# Wilson ratio of a degenerate impurity from Gaussian fluctuations

A localised level with $N$ degenerate states, coupled to a metal, adds a linear term $\gamma T$ to the specific heat and a constant $\chi$ to the susceptibility. Their dimensionless quotient is the Wilson ratio. The problems below compute it to order $1/N$, derive its closed form in the Kondo limit, and apply that form to a spin-1/2 defect in a metal line.

**Conventions.** Units with $\hbar=k_B=1$ hold until Problem 7. The channels are $m=1,\dots,N$. A magnetic field $b$ lowers level $m$ by $x_m=\mu_m b$, with $\sum_m\mu_m=0$ and mean square moment $\bar\mu^2=\frac1N\sum_m\mu_m^2$. With $F$ the impurity free energy,

$$\gamma=-\frac{\partial^2F}{\partial T^2},\qquad \chi=-\frac{\partial^2F}{\partial b^2},\qquad R=\frac{\pi^2}{3\bar\mu^2}\,\frac{\chi}{\gamma},$$

taken at $T\to0$, $b\to0$.

The model is

$$H=\sum_{k,m}\epsilon_k c^\dagger_{km}c_{km}-\frac JN\,AA^\dagger,\qquad A=\sum_m c_m^\dagger f_m,\qquad \sum_m f_m^\dagger f_m=Q=qN,$$

where $c_m$ is the conduction operator at the impurity site, $J>0$ and $0<q<1$. The band is wide and flat, with density of states $\rho_0$ per channel. The limit of large $N$ is taken at fixed $q$.

## Problem 1: independent channels

A level at energy $\epsilon$ has half-width $\Delta$ in every channel. Find the terms of $F$ of order $T^2$ and $b^2$, and then $R$.

**Solution.** Put $\zeta=\epsilon+i\Delta$. The occupation of a channel at $T=0$ is the Lorentzian integrated up to the Fermi level,

$$n=\int_{-\infty}^0\frac{d\omega}{\pi}\frac{\Delta}{(\omega-\epsilon)^2+\Delta^2}=\frac{\arg\zeta}{\pi},$$

and the density of states at the Fermi level is $\rho=\Delta/(\pi|\zeta|^2)$.

Lowering the level by $x_m$ changes the energy by $-nx_m-\frac12\rho x_m^2$, because $\partial n/\partial x_m=\rho$. The linear terms cancel in the sum over $m$. The Sommerfeld expansion gives the thermal term $-\frac{\pi^2}{6}\rho T^2$ per channel. Together,

$$F=F_0-\tfrac12N\rho\,s,\qquad s=\frac{\pi^2T^2}{3}+\bar\mu^2b^2 .$$

Hence $\gamma=\frac{\pi^2}{3}N\rho$ and $\chi=\bar\mu^2N\rho$, so $R=1$. Temperature and field enter through the single variable $s$. Any departure from $R=1$ needs a term in which they do not.

## Problem 2: the saddle point

Decouple the interaction with a hybridisation field $r$, impose the constraint with a field $\epsilon$, and find the saddle point at $T=0$.

**Solution.** The Hubbard–Stratonovich transformation replaces $-\frac JN AA^\dagger$ by a hybridisation of amplitude $r$ plus $Nr^2/J$. The phase of the hybridisation is absorbed into $f_m$ by a gauge transformation, which adds its time derivative to the constraint field. Two real fields remain: the amplitude $r$ and the level energy $\epsilon$, whose fluctuations run along the imaginary axis. The term $-\epsilon Q$ belongs to the constraint.

Integrating out the conduction electrons gives the level a half-width $\Delta=\pi\rho_0r^2$ and the propagator

$$G(\omega)=\frac{1}{i\omega-\epsilon+i\Delta\,\mathrm{sgn}\,\omega}.$$

Stationarity in $\epsilon$ sets the occupation per channel to $q$, so $\arg\zeta=\pi q$. Stationarity in $r$, with a frequency cutoff $W\gg|\zeta|$, reads

$$\frac{1}{\rho_0J}=\ln\frac{W}{|\zeta|}.$$

With $T_K=We^{-1/(\rho_0J)}$ the saddle point is

$$\zeta=T_K\,e^{i\pi q},\qquad \rho=\frac{\sin\pi q}{\pi T_K}.$$

The saddle point describes independent channels. By Problem 1 it gives $R=1$ at leading order in $N$.

## Problem 3: the Gaussian kernel

Let $\epsilon\to\epsilon+\kappa(\tau)$ and $r\to r[1+\eta(\tau)]$. Find the determinant of the quadratic action at $T=0$.

**Solution.** Write the second-order action as

$$S_2=\frac N2\sum_\nu(\kappa,\eta)_{-\nu}\,\Gamma(\nu)\,(\kappa,\eta)^T_\nu .$$

Abbreviate $G'=G(\omega+\nu)$, $\sigma=\mathrm{sgn}\,\omega$ and $\sigma'=\mathrm{sgn}(\omega+\nu)$, and let $\langle\cdot\rangle$ denote $\int d\omega/2\pi$. The field $\kappa$ couples to the level with vertex 1. The field $\eta$ couples with vertex $-i\Delta(\sigma+\sigma')$, since $r$ enters the self-energy at both of its ends. The saddle-point equation eliminates $1/J$ from the $\eta\eta$ element. This gives

$$\Gamma_{\kappa\kappa}=\langle GG'\rangle,\qquad \Gamma_{\kappa\eta}=-i\Delta\langle GG'(\sigma+\sigma')\rangle,$$

$$\Gamma_{\eta\eta}=-\Delta^2\langle GG'(\sigma+\sigma')^2\rangle-2i\Delta\langle G(\sigma'-\sigma)\rangle,$$

with the last term averaged over $\pm\nu$.

Take $\nu>0$ and define

$$L(\nu)=\ln\!\left(1+\frac{i\nu}{\zeta}\right)=u+iv .$$

Partial fractions give $\langle GG'\rangle$ in three frequency ranges:

| range | contribution |
|---|---|
| $\omega>0$ | $-L^*/(2\pi\nu)$ |
| $\omega<-\nu$ | $-L/(2\pi\nu)$ |
| $-\nu<\omega<0$ | $u/[\pi(\nu+2\Delta)]$ |

In the last range $\langle G\rangle=iL/(2\pi)$. Inserting these pieces,

$$\Gamma_{\kappa\kappa}=-\frac{2\Delta u}{\pi\nu(\nu+2\Delta)},\qquad \Gamma_{\kappa\eta}=\frac{2\Delta v}{\pi\nu},\qquad \Gamma_{\eta\eta}=\frac{2\Delta u(\nu+2\Delta)}{\pi\nu}.$$

The factors $\nu+2\Delta$ cancel in the determinant. Since $\kappa$ is imaginary, the Gaussian integral contains

$$P(\nu)=-\det\Gamma(\nu)=\frac{4\Delta^2}{\pi^2}\,\frac{|L(\nu)|^2}{\nu^2}.$$

For small $\nu$, $L=\frac{i\nu}{\zeta}\left(1-\frac{i\nu}{2\zeta}+\dots\right)$. Because $P$ is even in $\nu$,

$$\ln P(\nu)=\ln P(0)-\pi\rho\,|\nu|+O(\nu^2).$$

The determinant has a kink at zero frequency, and its slope is fixed by the density of states of one channel.

## Problem 4: temperature and field inside the kernel

Show that, at fixed $\nu\neq0$ and to first order in $s$, temperature and field change $P(\nu)$ through $s$ alone.

**Solution.** *Field.* Each element of $\Gamma$ is an average over channels and is linear in $u$ or $v$. A field therefore replaces $L$ by its average over levels with $\zeta\to\zeta-x_m$. To second order in $x_m$,

$$L\to L-\frac{\bar\mu^2b^2}{2}\left[\frac1{(\zeta+i\nu)^2}-\frac1{\zeta^2}\right].$$

*Temperature.* The integrals become sums over fermionic frequencies, with $\nu=2\pi Tk$ and integer $k\ge1$. The same partial fractions apply, and $L$ is replaced by

$$\sum_{j=0}^{k-1}\frac1{j+\frac12+y}=\psi\!\left(\tfrac12+y+k\right)-\psi\!\left(\tfrac12+y\right),\qquad y=\frac{-i\zeta}{2\pi T},$$

where $\psi$ is the digamma function. For large $|y|$ with $\mathrm{Re}\,y>0$, $\psi(\frac12+y)=\ln y+\frac1{24y^2}+\dots$, which gives

$$L\to L-\frac{\pi^2T^2}{6}\left[\frac1{(\zeta+i\nu)^2}-\frac1{\zeta^2}\right].$$

The two brackets are equal, and the prefactors add up to $s/2$. The saddle-point values of $\epsilon$ and $\Delta$ also depend on $s$ alone at this order, because they follow from the free energy of Problem 1 kept as a function of $\zeta$.

## Problem 5: the term that temperature has and field lacks

The fluctuations contribute

$$F_1=\frac T2\sum_{n=-\infty}^{\infty}w(\nu_n)\ln P(\nu_n),\qquad \nu_n=2\pi Tn .$$

Here $w$ is a smooth even regulator with $w(0)=1$ that vanishes at high frequency and does not depend on $T$ or $b$. Find the terms of order $T^2$ and $b^2$.

**Solution.** For an even function $g$ with $g(\nu)=g_0+g_1|\nu|+\dots$, the Euler–Maclaurin formula gives

$$T\sum_n g(\nu_n)=\int_{-\infty}^\infty\frac{d\nu}{2\pi}\,g(\nu)-\frac{\pi T^2}{3}g_1+O(T^4).$$

The integral depends on $T$ and $b$ through $s$, by Problem 4. Call its linear term in $F_1$ $-\frac12cs$. The constant $c$ depends on the regulator and also collects factors of the measure that do not depend on $\nu$. The kink has $g_1=-\pi\rho$, so

$$F_1=\text{const}-\tfrac12c\,s+\frac{\pi^2}{6}\rho\,T^2 .$$

The last term has the size of one channel's thermal free energy and the opposite sign. It has no counterpart in $b^2$, because a static field leaves the set of boson frequencies unchanged.

## Problem 6: the ratio to order $1/N$

Combine Problems 1 and 5.

**Solution.** Because the leading free energy is stationary, the shift of the saddle point caused by $F_1$ does not enter at this order. Thus

$$F=\text{const}-\tfrac12(N\rho+c)\,s+\frac{\pi^2}{6}\rho T^2,$$

$$\chi=\bar\mu^2(N\rho+c),\qquad \gamma=\frac{\pi^2}{3}\left[(N-1)\rho+c\right].$$

The specific heat has lost the weight of one channel. This matches the count of modes: $N$ occupations under one constraint on their sum leave $N-1$ free combinations, and the missing one is the total charge. The ratio is

$$R=\frac{N\rho+c}{(N-1)\rho+c}=1+\frac1N+O\!\left(\frac1{N^2}\right).$$

Since $c$ stays finite as $N\to\infty$, it drops out at order $1/N$, and the regulator drops out with it.

## Problem 7: the closed form in the Kondo limit

Assume that the ground state is a local Fermi liquid with full symmetry among the $N$ channels, that the band is flat, and that the impurity charge is fixed. Find $R$ for any $N\ge2$.

**Solution.** Let $\delta_m$ be the phase shift at the Fermi level of channel $m$, and let $x_m$ be the shift of that Fermi level relative to the band. To linear order,

$$\delta_m=\delta_0+\alpha x_m-\phi\sum_{m'\neq m}x_{m'} .$$

The coefficient $\alpha$ is the energy slope of the phase shift, and $\phi$ describes the interaction between quasiparticles in different channels. By the Friedel sum rule the impurity holds $\delta_m/\pi$ electrons in channel $m$.

Equal shifts $x_m=x$ must leave the charge unchanged, so $\alpha=(N-1)\phi$. A magnetic field has $\sum_mx_m=0$, so the sum over the other channels is $-x_m$ and

$$\delta_m-\delta_0=(\alpha+\phi)x_m=\frac{N}{N-1}\,\alpha x_m .$$

Thermal excitation in a flat band leaves the quasiparticle number in each channel unchanged at this order. The specific heat therefore contains the slope $\alpha$ alone:

$$\gamma=\frac{\pi^2}{3}\,\frac{N\alpha}{\pi},\qquad \chi=\bar\mu^2\,\frac{N}{N-1}\,\frac{N\alpha}{\pi}.$$

The definition of $R$ then gives

$$R=\frac{N}{N-1}=1+\frac1N+\frac1{N^2}+\dots$$

The first two terms are those of Problem 6. The sum of all later terms is

$$\frac N{N-1}-1-\frac1N=\frac1{N(N-1)} .$$

The closed form $N/(N-1)$ is compared with the expansion through order $1/N$ for $N$ from 2 to 10, with the value $R=1$ of independent channels marked; the curves are drawn continuously, but only integer $N$ has a meaning. The expansion lies below the closed form throughout. The gap is widest at $N=2$, where it is 1/2, and closes quickly as $N$ grows, while both curves fall towards $R=1$.

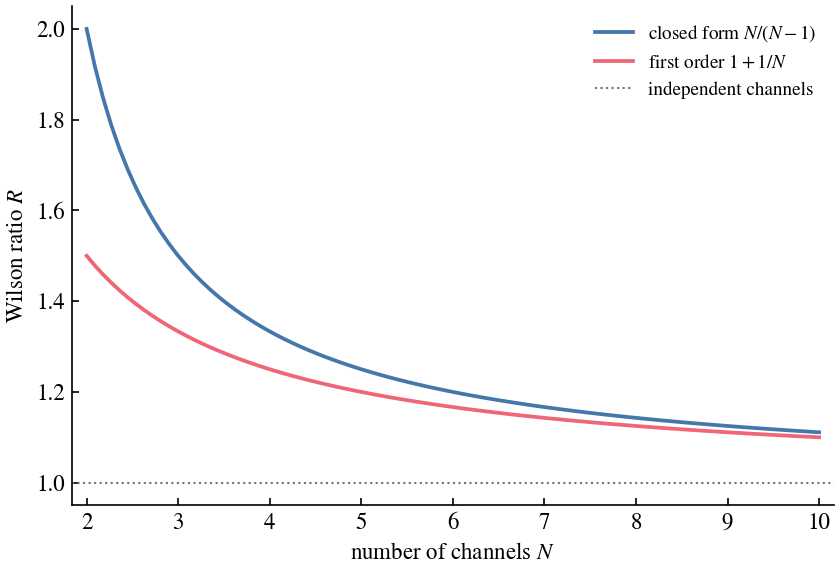

## Problem 8: a spin-1/2 defect in a metal line

A model metal line contains dilute spin-1/2 defects in the Kondo limit, each meeting the premises of Problem 7. A made-up calorimeter reading gives an excess linear coefficient $\gamma_V=$ 1.5 J m⁻³ K⁻². The $g$ factor is assumed to be 2, and the defect concentration is assumed to be 10¹⁸ cm⁻³.

(a) Find $R$. (b) Predict the excess volume susceptibility in SI units. (c) Find the energy scale of the defects and their polarisation at 1 T.

**Solution.** (a) The two spin states give $N=2$, so

$$R=\frac{2}{2-1}=2 .$$

The expansion through order $1/N$ gives 3/2, and the later terms add up to the remaining 1/2. At $N=2$ the closed form is therefore the one to use.

(b) The moments are $\pm g\mu_B/2$, so $\bar\mu=g\mu_B/2$. With $k_B$ and $\mu_0$ restored,

$$\chi_V=R\,\frac{3\mu_0\bar\mu^2\gamma_V}{\pi^2k_B^2}.$$

The result is $\chi_V=$ 5.17 × 10⁻⁷. Independent channels, with $R=1$, would give 2.59 × 10⁻⁷, and the first-order value 3/2 would give 3.88 × 10⁻⁷. The concentration is not needed here.

(c) Write $\alpha=1/(k_BT_0)$. For $N=2$ and concentration $n_d$, Problem 7 gives

$$\gamma_V=\frac{2\pi k_Bn_d}{3T_0},\qquad T_0=\frac{2\pi k_Bn_d}{3\gamma_V}.$$

This is $T_0=$ 19.3 K. The field shifts the two spin levels by $\pm\bar\mu B$, which is less than a tenth of $k_BT_0$. The phase shifts change by $\pm2\alpha\bar\mu B$, and the difference in occupation is

$$n_\uparrow-n_\downarrow=\frac{4\bar\mu B}{\pi k_BT_0}.$$

Its value is 0.0444. The magnetisation $n_d\bar\mu(n_\uparrow-n_\downarrow)$, multiplied by $\mu_0/B$, reproduces the $\chi_V$ of part (b). The factor $R=2$ thus appears as a doubled phase shift: each spin species responds to its own level shift and, by an equal amount, to the depletion of the other species.